# Third-order intercept of a cascade: a wrong attempt and its repair

**My first attempt below is wrong.** It weights each stage's distortion with a gain that includes that stage's own, and it puts the intercept of the amplifier too low.

## Premises

I take three unilateral, memoryless stages, matched to one real impedance so that their gains multiply. A tone of amplitude $A$ carries power $A^2/2$, and all formulas use linear units. Stage $k$ obeys

$$y=a_kx+c_kx^3,\qquad a_k>0,\quad c_k<0,$$

with power gain $G_k=a_k^2$. I omit second-order terms, and the common sign of the $c_k$ makes the third-order products add in phase.

For $x=A(\cos\omega_1t+\cos\omega_2t)$, the leading output amplitudes are $a_kA$ at each tone and $\tfrac34|c_k|A^3$ at $2\omega_1-\omega_2$. The input intercept $P_k$ is the power per tone at which these extrapolated amplitudes are equal:

$$P_k=\frac{2a_k}{3|c_k|}.\tag{1}$$

A stage driven with power $p_k$ per tone therefore generates a product whose amplitude relative to a tone is $p_k/P_k$. Later stages amplify tone and product alike, so to leading order these ratios add. With power $p$ per tone entering the chain,

$$\frac{p}{P_{\mathrm{IIP3}}}=\frac{p_1}{P_1}+\frac{p_2}{P_2}+\frac{p_3}{P_3}.\tag{2}$$

My model of a three-stage InP HEMT amplifier at 94 GHz has the following assumed parameters, and all numerical results belong to this model. Levels in dBm are referred to one milliwatt.

| Stage | Assumed gain (dB) | Assumed input intercept (dBm) |
|---|---|---|
| 1 | 8 | −8 |
| 2 | 7 | −4 |
| 3 | 5 | 2 |

## The wrong attempt

I take the drive of stage $k$ to be the input power times the gain accumulated through that stage:

$$p_k=G_1\cdots G_k\,p.\qquad\textbf{(wrong)}\tag{3}$$

Inserting this in (2) gives

$$\frac1{P_{\mathrm{wrong}}}=\frac{G_1}{P_1}+\frac{G_1G_2}{P_2}+\frac{G_1G_2G_3}{P_3},\qquad\textbf{(wrong)}\tag{4}$$

and the wrong intercept is -22.6 dBm.

## The symptom

I make stages 2 and 3 linear by letting $P_2,P_3\to\infty$. They then scale tone and product equally, so the chain must have the intercept of stage 1, −8 dBm. Equation (4) returns $P_1/G_1$, or -16.0 dBm, which contradicts the definition of $P_1$.

A second check gives one circuit two answers. I append a linear amplifier with an assumed gain of 10 dB. Counted as a fourth stage, it adds nothing to (4). Counted as part of stage 3, it scales $a_3$ and $c_3$ equally, so by (1) it leaves $P_3$ unchanged while raising $G_3$. Equation (4) then drops from -22.6 to -28.8 dBm, although I have changed nothing but the bookkeeping.

## The faulty line

The fault is in (3), which is the power *leaving* stage $k$. Since $P_k$ is referred to the input, I must compare it with the power *entering* the stage:

$$p_1=p,\qquad p_2=G_1p,\qquad p_3=G_1G_2p.\tag{5}$$

The power in (3) belongs with the output intercept $G_kP_k$, and in that quotient the stage's own gain cancels. By pairing an output power with an input intercept, I made term $k$ too large by the factor $G_k$.

## The mended derivation

To avoid assigning power levels by hand, I substitute each stage's polynomial into the next. The chain obeys $y=ax+cx^3+O(x^5)$, with

$$a=a_1a_2a_3,\qquad c=a_2a_3c_1+a_3a_1^3c_2+a_1^3a_2^3c_3.$$

Dividing gives

$$\frac ca=\frac{c_1}{a_1}+a_1^2\,\frac{c_2}{a_2}+a_1^2a_2^2\,\frac{c_3}{a_3}.$$

All the $c_k$ are negative, so multiplying by $-3/2$ and applying (1) to each stage and to the chain yields

$$\boxed{\frac1{P_{\mathrm{IIP3}}}=\frac1{P_1}+\frac{G_1}{P_2}+\frac{G_1G_2}{P_3}}\tag{6}$$

for matched stages with in-phase products and no second-order interaction. Inserting (5) in (2) gives the same result. It reduces to $P_1$ when the later stages are linear, and it does not contain $G_3$, so both symptoms are gone.

Comparing (6) with (4) as the gain of stage 3 varies, with $G_1$, $G_2$ and all three stage intercepts fixed at their assumed values, I find that the correct intercept stays at -16.2 dBm while the wrong one keeps falling. The vertical lines mark stage 3 alone, at 5 dB, and with the linear amplifier counted in, at 15 dB. Between them (4) drops from -22.6 to -28.8 dBm, although the added gain creates no distortion.

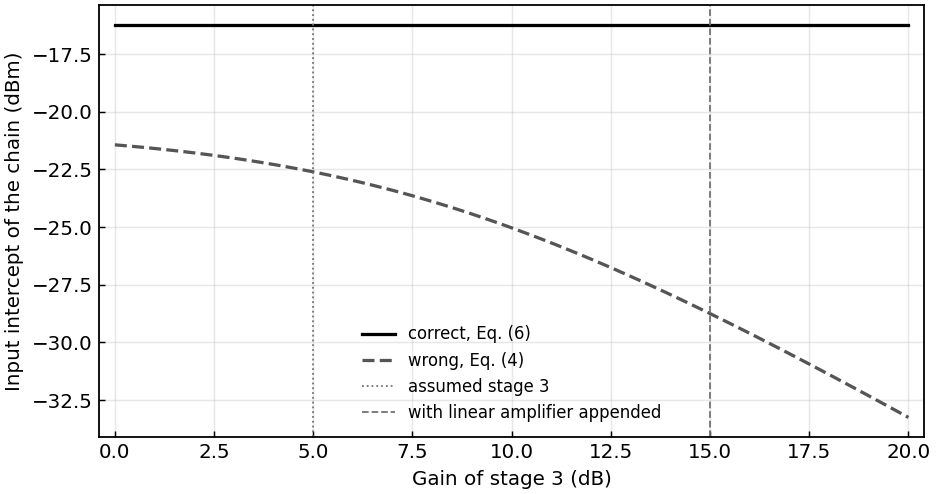

## Size of the error

| Stage | Term in (6), 1/mW | Share of (6), % | Wrong term in (4), 1/mW |
|---|---|---|---|
| 1 | 6.3 | 15.0 | 39.8 |
| 2 | 15.8 | 37.6 | 79.4 |
| 3 | 20.0 | 47.4 | 63.1 |

The correct intercept is **-16.2 dBm**, against the wrong -22.6 dBm. With $w_k$ the fractional share of stage $k$ in (6), the ratio is

$$\frac{P_{\mathrm{IIP3}}}{P_{\mathrm{wrong}}}=w_1G_1+w_2G_2+w_3G_3.$$

The shares sum to one, so the error factor is a weighted mean of the stage gains and lies between the smallest and the largest of them. Here it is 4.33, or **6.4 dB**.

The product's power relative to a tone is $(p/P_{\mathrm{IIP3}})^2$, so its error in decibels is twice as large, 12.7 dB. At −50 dBm per tone, (6) predicts a relative level of -67.5 dB and (4) predicts -54.8 dB. As a check I pass two tones through the untruncated three-stage polynomial, choosing a frequency ratio of 4:5 because the memoryless model has no frequency scale. Fourier projection of the output gives -67.5 dB, in agreement with (6).

The slip also changes the ranking of the stages. The wrong sum has its largest term at stage 2, whereas the largest true term belongs to stage 3. A given decibel increase in one stage's intercept, at fixed gains, therefore helps this amplifier most when I make it in stage 3.